CAHN'S DETERMINANT FORM OF THE ADSORPTION EQUATION, APPLIED TO A CRYSTAL–MELT INTERFACE

1. Statement

A flat interface separates two bulk phases, a and b. The system is in equilibrium: temperature T, pressure p and chemical potentials μᵢ of the C components are common to both phases, and a crystalline phase is under hydrostatic stress. A layer is cut out that contains the interface and reaches into homogeneous material on both sides.

Conventions:

• Z stands for any of the extensive quantities S (entropy), V (volume) and Nᵢ (number of atoms of component i). Without a superscript, Z is the layer's content per unit interface area. Zᵃ and Zᵇ are the contents of arbitrarily chosen amounts of the bulk phases.
• γ is the interface free energy per unit of actual area A, the reversible work of forming new interface at fixed lattice strain.
• If one phase is a crystal, dε = dA/A is the relative change of area of a fixed set of lattice cells in the interface plane. The interface stress τ is taken as isotropic in that plane, and τA dε is the interface's work of stretching.

Choose two different quantities X and Y from the list S, V, N₁ … N_C, such that

D = XᵃYᵇ − XᵇYᵃ ≠ 0,

and define

          | Z   X   Y  |
[Z/XY] =  | Zᵃ  Xᵃ  Yᵃ |  / D.
          | Zᵇ  Xᵇ  Yᵇ |

Then

dγ = −[S/XY] dT + [V/XY] dp − Σᵢ [Nᵢ/XY] dμᵢ + (τ − γ) dε.   (1)

Two equal columns make a determinant vanish, so [X/XY] = [Y/XY] = 0. Two of the C + 2 terms in dT, dp and dμᵢ therefore drop out, and C independent ones remain. For two fluids there is no lattice to stretch, and the term in dε is absent.

Expanding the determinant along its first row gives the equivalent form

[Z/XY] = Z − λZᵃ − νZᵇ,   λ = (XYᵇ − XᵇY)/D,   ν = (XᵃY − XYᵃ)/D.   (2)

[Z/XY] is thus the layer's excess of Z over a body made of λ portions of phase a and ν portions of phase b, which holds the same X and the same Y as the layer. Moving the layer's edges adds multiples of the second and third rows to the first, which leaves the determinant unchanged. The excess does not depend on where the layer is cut.

2. Gibbs dividing surfaces as the case X = V

With X = V the comparison body fills the layer's volume: λVᵃ + νVᵇ = V. Since V is taken per unit area, it is the layer's thickness, and λVᵃ is the distance from the layer's edge in phase a to a plane at which the two homogeneous phases are made to meet. This plane is Gibbs's dividing surface. With the densities yᵃ = Yᵃ/Vᵃ and yᵇ = Yᵇ/Vᵇ, equation (2) places it at

λVᵃ = (V yᵇ − Y)/(yᵇ − yᵃ),   (3)

the position at which the excess of Y vanishes. The choice Y = N₁ gives the equimolar surface of component 1. The condition D ≠ 0 here means yᵃ ≠ yᵇ.

3. A crystal–melt interface along the melting line

Take a model elemental semiconductor with a cubic crystal (phase a, index s) and its melt (phase b, index l). All its parameters are assumed. Per atom, the entropies are s_s = 7 k_B and s_l = 10.5 k_B, counted from a common zero, and the volumes are v_s = 0.020 nm³ and v_l = 0.018 nm³. Per unit area, the layer holds V = 4 nm, N = 211 nm⁻² and S = 1857 k_B nm⁻².

For each phase dμ = −s dT + v dp, which is equation (6) below written for one atom. Equating the two expressions gives the slope of the melting line:

dp/dT = (s_l − s_s)/(v_l − v_s) = −24.2 MPa/K.

With one component, one term besides the strain term survives for each choice of X and Y. Its contribution to dγ/dT along the melting line is:

X, Y = V, N:  [S/VN] = −5 k_B nm⁻²;  −[S/VN] = 0.0690 mJ m⁻² K⁻¹
X, Y = S, N:  [V/SN] = −0.00286 nm;  [V/SN] dp/dT = 0.0690 mJ m⁻² K⁻¹
X, Y = V, S:  [N/VS] = 0.119 nm⁻²;  −[N/VS] dμ/dT = 0.0690 mJ m⁻² K⁻¹

The three excesses are different quantities with different units, but their contributions agree. For X, Y = V, N, equation (3) places the dividing surface 2.02 nm from the layer's edge in the crystal.

Does the contribution to dγ/dT depend on where the two homogeneous phases are made to meet? The plot moves this plane through the layer at fixed V = 4 nm, N = 211 nm⁻² and S = 1857 k_B nm⁻², and shows the terms from the excess entropy and the excess number of atoms, without the strain term. Each term changes with the position and vanishes at one of the marked planes, where the other supplies the whole contribution, but their sum stays constant.

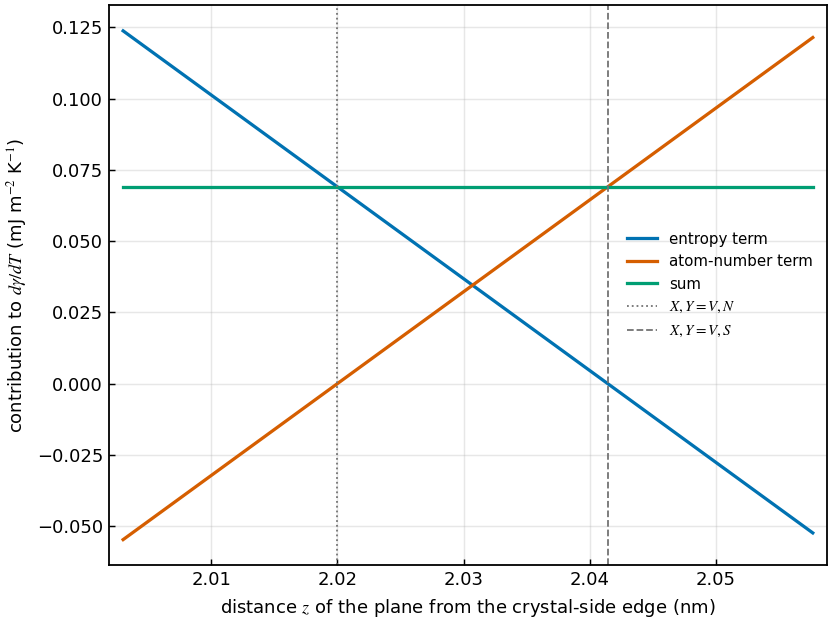

The strain term follows from the lattice. With a fixed number of atoms per cell, the area of a set of cells in a cubic crystal varies as v_s^(2/3). With an assumed volume expansivity α = 1.5 × 10⁻⁵ K⁻¹ and an assumed compressibility κ = 0.01 GPa⁻¹,

dε/dT = (2/3)(α − κ dp/dT) = 1.71 × 10⁻⁴ K⁻¹.

For assumed values γ = 0.4 J/m² and τ = 0.2 J/m², the strain term contributes (τ − γ) dε/dT = −0.0342 mJ m⁻² K⁻¹. The sum is

dγ/dT = 0.0348 mJ m⁻² K⁻¹ along the melting line.

Division by dp/dT gives dγ/dp = −1.44 mJ m⁻² GPa⁻¹ along the same line. In this model the strain term opposes the excess-entropy term and is more than a tenth of it in magnitude.

4. First derivation: three Gibbs–Duhem equations and Cramer's rule

Let E be the layer's energy per unit area. At fixed T, p, μᵢ and strain, all contents of the layer grow in proportion to A, and each new unit of area costs the work γ. Integrating the energy differential over this growth gives

AE = T(AS) − p(AV) + Σᵢ μᵢ(ANᵢ) + γA.   (4)

Now follow a fixed set of lattice cells in the interface plane through a change of equilibrium state. Heat, volume work, exchange of atoms and stretching of the interface change its energy by

d(AE) = T d(AS) − p d(AV) + Σᵢ μᵢ d(ANᵢ) + τA dε.

Subtract this from the differential of (4), use d(γA) = A dγ + γA dε, and divide by A:

dγ = −S dT + V dp − Σᵢ Nᵢ dμᵢ + (τ − γ) dε.   (5)

For a bulk phase the same two steps, without interface terms, give

0 = −Sᵃ dT + Vᵃ dp − Σᵢ Nᵢᵃ dμᵢ,   (6)

and likewise for phase b.

Name the potential that belongs to each quantity: P_S = T, P_V = −p, P_Nᵢ = μᵢ. Put dω = dγ − (τ − γ) dε. Let Σ′ denote the sum over all Z other than X and Y. Equations (5) and (6) become

dω + X dP_X + Y dP_Y = −Σ′ Z dP_Z
Xᵃ dP_X + Yᵃ dP_Y = −Σ′ Zᵃ dP_Z
Xᵇ dP_X + Yᵇ dP_Y = −Σ′ Zᵇ dP_Z.

These are three linear equations for the unknowns dω, dP_X and dP_Y. The matrix of coefficients has the first column (1, 0, 0), so its determinant is XᵃYᵇ − XᵇYᵃ = D. Since D ≠ 0, Cramer's rule applies: dω equals the determinant in which the right-hand sides replace the first column, divided by D. A determinant is linear in its first column, so the sum can be taken outside:

dω = −Σ′ [Z/XY] dP_Z.

The terms Z = X and Z = Y may be added to the sum because their brackets are zero. Restoring T, −p and μᵢ for the potentials, and dγ − (τ − γ) dε for dω, gives equation (1).

5. Second derivation: difference of two thermodynamic potentials

This route compares two bodies and uses no Gibbs–Duhem equation. Body L is the layer with area A. Body B consists of Aλ portions of phase a and Aν portions of phase b, without an interface, at the same T, p and μᵢ. The amounts are chosen so that B holds as much X and as much Y as L:

λXᵃ + νXᵇ = X,   λYᵃ + νYᵇ = Y.   (7)

Because D ≠ 0, this pair has one solution, the λ and ν of equation (2). Adding k portions of a and l portions of b per unit area to the layer raises λ by k and ν by l, so the layer can be cut thick enough to make both amounts positive.

For either body, with total contents E_tot and Z_tot, define the potential

Φ = E_tot − Σ′ P_Z Z_tot.

Let reservoirs hold the potentials P_Z in Σ′ fixed, while X_tot and Y_tot are kept constant. The reversible work of turning B into L is then the difference of their Φ, and this work defines γ:

γA = Φ_L − Φ_B.   (8)

Now shift the equilibrium state and let B follow L, so that (7) stays satisfied. The energy of L changes by Σ P_Z dZ_tot + τA dε, with the sum over all Z. The energy of B changes by Σ P_Z dZ_tot: each of its phases obeys this law, and transfer of material between them cancels because the potentials are common. Hence

dΦ_L = P_X dX_tot + P_Y dY_tot − Σ′ AZ dP_Z + τA dε
dΦ_B = P_X dX_tot + P_Y dY_tot − Σ′ A(λZᵃ + νZᵇ) dP_Z.

The changes dX_tot and dY_tot are the same for L and B, so they cancel in the difference:

d(γA) = −Σ′ A(Z − λZᵃ − νZᵇ) dP_Z + τA dε.

With d(γA) = A dγ + γA dε, division by A gives

dγ = −Σ′ (Z − λZᵃ − νZᵇ) dP_Z + (τ − γ) dε.   (9)

It remains to recognise the determinant. From its first row subtract λ times the second row and ν times the third. Its value does not change, and by (7) the first row becomes (Z − λZᵃ − νZᵇ, 0, 0). The determinant is therefore (Z − λZᵃ − νZᵇ)D, and division by D gives

Z − λZᵃ − νZᵇ = [Z/XY].

Equation (9) is then equation (1), with the two vanishing terms left out.

6. What each route assumes

Both routes assume a flat interface of fixed orientation, equilibrium with common T, p and μᵢ, hydrostatic bulk phases, isotropic interface stress and D ≠ 0. They also assume that the energy differentials of layer and bulk hold along the path.

The first route further assumes that the energy is homogeneous of degree one: in the amount of material for each bulk phase, and in the area at fixed strain for the layer. This yields (4) and (6). The comparison body is not needed, and λ and ν need not be known.

The second route assumes that γ is the reversible work (8) at fixed X_tot and Y_tot, and that a comparison body with the same X and Y exists at every point of the path. It does not need the integrated energy (4) to obtain (9).

The two definitions of γ agree once homogeneity is granted. Equation (4) gives Φ_L = P_X X_tot + P_Y Y_tot + γA, its bulk counterpart gives Φ_B = P_X X_tot + P_Y Y_tot, and the difference is γA for every admissible choice of X and Y.